# Leave-one-site-out errors from one matrix inverse

A linewidth map holds one reading for each of $n$ exposure fields on a wafer. A spatial model of the map is checked by hiding one site, predicting its reading from the other $n-1$, and repeating this for every site. All $n$ errors and their variances follow from one inverse of the full covariance matrix.

## Premises and conventions

Let $y_i$ be the reading at site $i$ minus a known target linewidth, and collect these deviations in the column vector $\mathbf y$. Write $y_i=f_i+\eta_i$, with true deviation $f_i$ and measurement noise $\eta_i$. There are three premises.

1. The $f_i$ are samples of a zero-mean Gaussian field with covariance $\sigma_f^2e^{-d_{ij}/\ell}$, where $d_{ij}$ is the distance between sites and $\ell$ is the correlation length.
2. The $\eta_i$ are Gaussian with mean zero and variance $\sigma_\eta^2>0$, independent of one another and of the field.
3. The target, $\sigma_f$, $\ell$ and $\sigma_\eta$ are fixed before the readings are taken and stay the same when a site is hidden.

Covariances of independent terms add, so $\mathbf y$ is Gaussian with mean zero and covariance matrix

$$K_{ij}=\sigma_f^2e^{-d_{ij}/\ell}+\sigma_\eta^2\delta_{ij}. \tag{1}$$

The two-dimensional Fourier transform of $e^{-d/\ell}$ at wavenumber $k$ is $2\pi\ell^2(1+k^2\ell^2)^{-3/2}$, which is positive. By Bochner's theorem the first term of (1) is therefore positive semidefinite. The noise term makes $K$ positive definite, so $Q=K^{-1}$ exists and is symmetric and positive definite too.

Let $\mathbf y_{-i}$ contain all readings except $y_i$. Define the prediction, its error and the predictive variance by

$$\mu_i=\mathrm E[y_i\mid\mathbf y_{-i}],\qquad e_i=y_i-\mu_i,\qquad v_i=\mathrm{Var}(y_i\mid\mathbf y_{-i}).$$

A positive error means that the line measured wider than predicted.

## Step 1: Predict one hidden site

Renumbering the sites permutes the rows and columns of $K$ and $Q$ in the same way, so we may put site $i$ last:

$$K=\begin{pmatrix}A&\mathbf b\\ \mathbf b^{\mathsf T}&c\end{pmatrix}.$$

Here $A$ is the covariance matrix of the visible readings, $\mathbf b$ holds their covariances with $y_i$, and $c=K_{ii}$. As a principal submatrix of a positive definite matrix, $A$ is invertible.

> **Predict.** Which weights $\mathbf w$ make the remainder $r=y_i-\mathbf w^{\mathsf T}\mathbf y_{-i}$ uncorrelated with every visible reading?

The covariances are $\mathrm{Cov}(\mathbf y_{-i},r)=\mathbf b-A\mathbf w$. They vanish when

$$A\mathbf w=\mathbf b. \tag{2}$$

Both $r$ and $\mathbf y_{-i}$ are linear in $\mathbf y$, so they are jointly Gaussian, and being uncorrelated they are independent. Knowing $\mathbf y_{-i}$ thus leaves the zero mean and the variance of $r$ unchanged. From $y_i=\mathbf w^{\mathsf T}\mathbf y_{-i}+r$ we obtain $e_i=r$ and

$$\mu_i=\mathbf w^{\mathsf T}\mathbf y_{-i},\qquad v_i=c-2\mathbf w^{\mathsf T}\mathbf b+\mathbf w^{\mathsf T}A\mathbf w=c-\mathbf b^{\mathsf T}\mathbf w, \tag{3}$$

where the last equality uses (2).

Call the use of (2) and (3) a *refit*. Each site has its own $A$. Gaussian elimination on a dense matrix takes of order $n^3$ operations, so $n$ separate refits take of order $n^4$.

## Step 2: Return to the full matrix

The error is a linear combination of all $n$ readings:

$$e_i=\mathbf u^{\mathsf T}\mathbf y,\qquad \mathbf u=\begin{pmatrix}-\mathbf w\\1\end{pmatrix}.$$

> **Predict.** Multiply $K$ by $\mathbf u$, block by block. How many entries of the product are nonzero?

One entry survives. The upper block vanishes by (2), and the last entry is $v_i$ by (3):

$$K\mathbf u=\begin{pmatrix}-A\mathbf w+\mathbf b\\-\mathbf b^{\mathsf T}\mathbf w+c\end{pmatrix}=\begin{pmatrix}\mathbf 0\\v_i\end{pmatrix}. \tag{4}$$

This entry is positive, because $v_i=\mathbf u^{\mathsf T}K\mathbf u$ and $\mathbf u\ne\mathbf 0$.

## Step 3: Read off the variance and the error

Multiply (4) from the left by $Q$. The right side becomes $v_i$ times column $i$ of $Q$:

$$u_j=v_i\,Q_{ji}\qquad(j=1,\dots,n).$$

> **Predict.** One component of $\mathbf u$ is known without solving anything. What does it tell you about $v_i$?

The hidden reading enters its own error with coefficient $u_i=1$. Hence $1=v_iQ_{ii}$, and consequently $u_j=Q_{ji}/Q_{ii}$. Insert this into $e_i=\sum_j u_jy_j$ and use $Q_{ji}=Q_{ij}$:

$$\boxed{\;e_i=\frac{(K^{-1}\mathbf y)_i}{(K^{-1})_{ii}},\qquad v_i=\frac{1}{(K^{-1})_{ii}}\;} \tag{5}$$

The blocks $A$ and $\mathbf b$ have dropped out, and site $i$ was arbitrary. One inversion, one matrix–vector product and $2n$ divisions therefore give every error and every variance, in order $n^3$ operations.

Steps 1 to 3 used a Gaussian $\mathbf y$ with mean zero and a fixed positive definite covariance. Equation (5) holds for any such covariance, with (1) as one case.

## Step 4: Identify what is predicted

> **Predict.** The product $Q\mathbf y$ contains $y_i$. Has the hidden reading leaked into its own prediction?

It has not. Separating the term $j=i$ gives

$$\mu_i=y_i-\frac{Q_{ii}y_i+\sum_{j\ne i}Q_{ij}y_j}{Q_{ii}}=-\sum_{j\ne i}\frac{Q_{ij}}{Q_{ii}}\,y_j.$$

The hidden reading cancels, and by premise 3 the matrix $Q$ does not depend on it.

> **Predict.** Does $v_i$ describe the uncertainty of the reading or of the true linewidth?

It describes the reading, since $c$ includes the noise variance. To separate the two, write $e_i=(f_i-\mu_i)+\eta_i$. The noise $\eta_i$ is independent of $f_i$ and of the visible readings, so the variances of the two terms add:

$$\mathrm{Var}(f_i-\mu_i)=v_i-\sigma_\eta^2. \tag{6}$$

## Step 5: Judge all sites together

Divide each error by its standard deviation to obtain the score

$$z_i=\frac{e_i}{\sqrt{v_i}}=\frac{(Q\mathbf y)_i}{\sqrt{Q_{ii}}}. \tag{7}$$

Under the premises each score is a standard normal variable.

> **Predict.** Each error is independent of the other readings. Is it also independent of the other errors?

The covariance matrix of $Q\mathbf y$ is $QKQ=Q$. The scores therefore have correlations

$$\rho_{ij}=\frac{Q_{ij}}{\sqrt{Q_{ii}Q_{jj}}}, \tag{8}$$

and two errors are dependent whenever $Q_{ij}\ne0$.

Now take the mean square $M=n^{-1}\sum_i z_i^2$. For zero-mean Gaussian variables of unit variance, Isserlis' theorem gives $\mathrm E[z_i^2z_j^2]=1+2\rho_{ij}^2$, so $\mathrm{Cov}(z_i^2,z_j^2)=2\rho_{ij}^2$. Summing over all pairs yields

$$\mathrm E[M]=1,\qquad \mathrm{Var}(M)=\frac{2}{n^2}\sum_{i,j}\rho_{ij}^2. \tag{9}$$

For the largest score, use the fact that the probability of a union of events is at most the sum of their probabilities, whatever their dependence. Each $|z_i|$ reaches a level $t>0$ with probability $\mathrm{erfc}(t/\sqrt2)$, so

$$P\left(\max_i|z_i|\ge t\right)\le n\,\mathrm{erfc}\left(t/\sqrt2\right). \tag{10}$$

> **Predict.** A faulty measurement adds an offset $\Delta$ to reading $j$. Which score moves most?

By (7) and (8), score $i$ moves by $Q_{ij}\Delta/\sqrt{Q_{ii}}=\rho_{ij}\sqrt{Q_{jj}}\,\Delta$. For $i\ne j$, positive definiteness gives $Q_{ii}Q_{jj}-Q_{ij}^2>0$, so $|\rho_{ij}|<1$, whereas $\rho_{jj}=1$. The score of the faulty site moves most.

## Numerical illustration: a 25-field map

Take a $5\times5$ grid of fields with a pitch of 30 mm in both directions, numbered row by row from 1 to 25. The assumed model parameters are $\sigma_f$ = 1.0 nm, $\sigma_\eta$ = 0.3 nm and $\ell$ = 60 mm, and the results below belong to this model. The made-up deviations from target, in nm, are:

| Fields | Column 1 | Column 2 | Column 3 | Column 4 | Column 5 |
|---|---|---|---|---|---|
| 1–5 | 1.2 | 0.7 | 0.1 | 0.6 | 1.3 |
| 6–10 | 0.4 | -0.5 | -0.4 | 2.6 | 0.5 |
| 11–15 | 0.3 | -0.8 | -1.3 | -0.3 | 0.6 |
| 16–20 | -0.2 | -0.1 | -0.9 | -0.7 | 0.2 |
| 21–25 | 0.9 | 0.5 | -0.3 | 0.4 | 1.0 |

> **Predict.** Which field will have the largest score? Will the corner field 1 or the centre field 13 have the larger predictive variance?

Build $K$ from (1), invert it once, and apply (5) and (7). For comparison, the last two rows below come from three separate refits, each with its own $24\times24$ matrix.

| Quantity | Field 1 | Field 9 | Field 13 |
|---|---|---|---|
| $(Q\mathbf y)_i$ in nm⁻¹ | 1.286 | 5.199 | -1.658 |
| $Q_{ii}$ in nm⁻² | 1.605 | 2.077 | 2.080 |
| $e_i$ from (5), in nm | 0.801 | 2.503 | -0.797 |
| $\sqrt{v_i}$ from (5), in nm | 0.789 | 0.694 | 0.693 |
| Score $z_i$ | 1.02 | 3.61 | -1.15 |
| $e_i$ by refit, in nm | 0.801 | 2.503 | -0.797 |
| $\sqrt{v_i}$ by refit, in nm | 0.789 | 0.694 | 0.693 |

The two routes agree, and the corner has a larger predictive variance than the centre.

Field 9 has the largest score; among the other 24 fields the largest magnitude is 1.15. Its neighbours and the more distant fields together predict a deviation of 0.10 nm, against a reading of 2.6 nm. By (6), this prediction has a standard error of 0.63 nm as an estimate of the true deviation. By (10), the probability under the model that any of the 25 scores reaches the magnitude of $z_9$ is at most 0.0077.

The mean square score is $M$ = 0.99, and (9) gives it a standard deviation of 0.31. The map-wide average thus lies within one standard deviation of its expected value of 1, while the reading of field 9 lies more than three standard deviations above its prediction.

The reading $y_9$ is varied in the plot, with all other readings and the model parameters held fixed, so each score follows a straight line of slope $\rho_{i9}\sqrt{Q_{99}}$. The score of field 9 moves most and passes through zero at the prediction $\mu_9$ = 0.10 nm. The score of the adjacent field 8, whose correlation with it is -0.22, moves more slowly in the opposite direction, while that of the distant field 1 hardly changes.

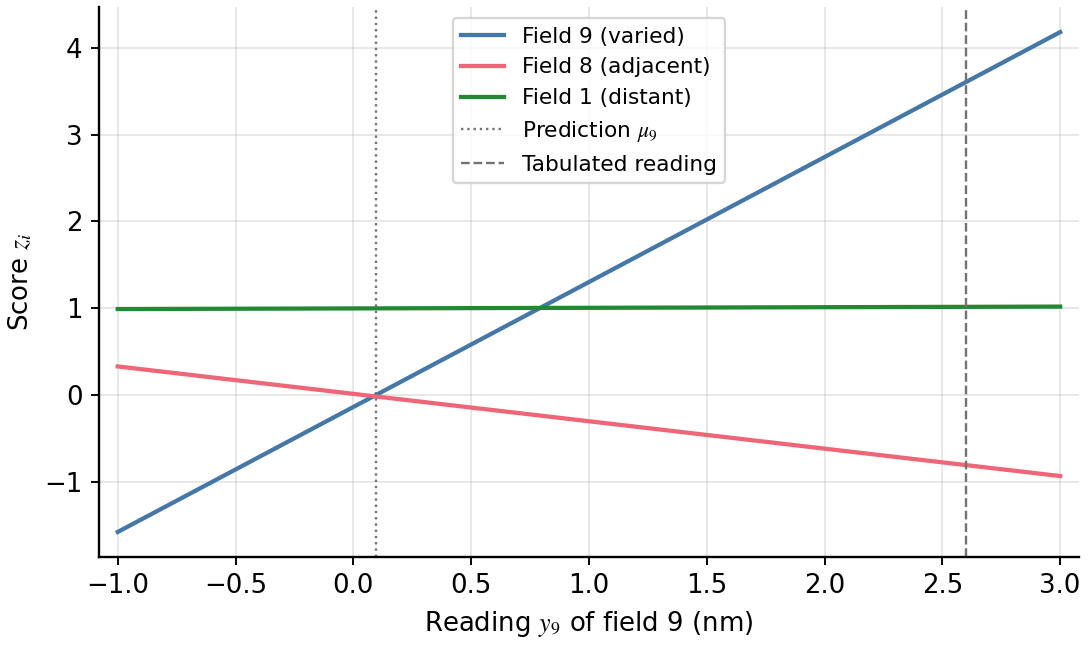

